A kicked two-electron model in one dimension gives an absorption spectrum with three strong lines. The strength $f$ of the middle one is read from its peak height. Damping the recorded dipole by $e^{-\gamma t}$ broadens the lines, so the neighbours' tails add to the peak; stopping at time $T$ leaves out part of the signal. The curves bound the sum of both errors, counting these three lines only.

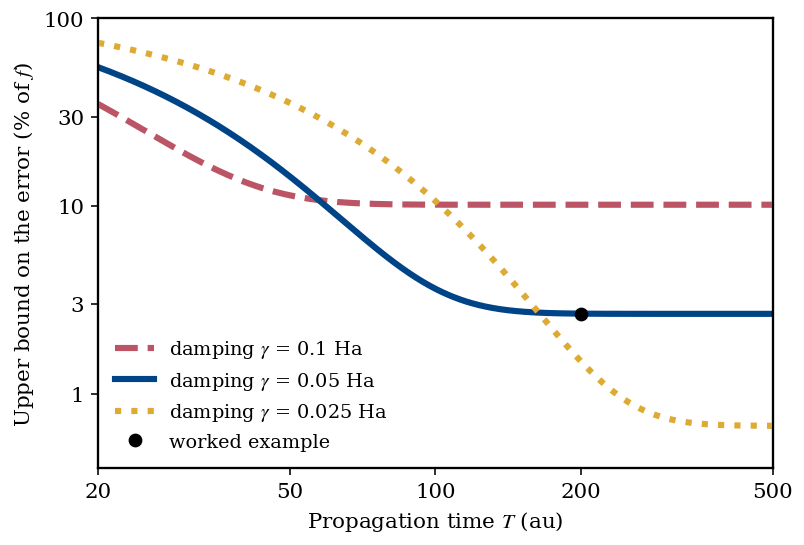

Follow the lowest curve from left to right. Each damping has its own range of run lengths, and the lead passes to weaker damping at two crossings. When would $\gamma=0.0125$ Ha, which isn't drawn, take over from the dotted curve?

**Its floor.** The flat ends of the solid and dotted curves differ by a factor of about four for a halved $\gamma$, as expected for tails that grow as $\gamma^2$. The dotted floor is $0.70\pm0.05\%$, so the next one should lie near $0.7/4\approx0.17\%$.

**Its cut-off error.** This part falls as $A\,e^{-\gamma T}$. To find $A$, go to the crossing of solid and dotted, at $T=160\pm5$ au. Subtracting the dotted floor from the height there leaves about $2.0\%$, hence

$$A\approx2.0\%\times e^{0.025\times160}\approx110\%,$$

good to about 15%. For weaker damping $A$ drifts towards 100%, which is within that margin.

**The takeover.** By then the dotted curve is flat, so the new cut-off error must have dropped to the difference between the floors, $0.70-0.17=0.53\%$:

$$T\approx\frac{1}{0.0125}\ln\frac{110}{0.53}\approx430\ \text{au}.$$

Because $A$ and the floor enter through a logarithm, the reading errors shift this by only about 15 au.

The dotted setting therefore gives the lowest bound of the four from about 160 to 430 au, or roughly 4 to 10 fs. For a shorter run, the crossing of dashed and solid decides between the other two. Beyond 430 au, halving the damping again pays, with a bound that can eventually fall fourfold.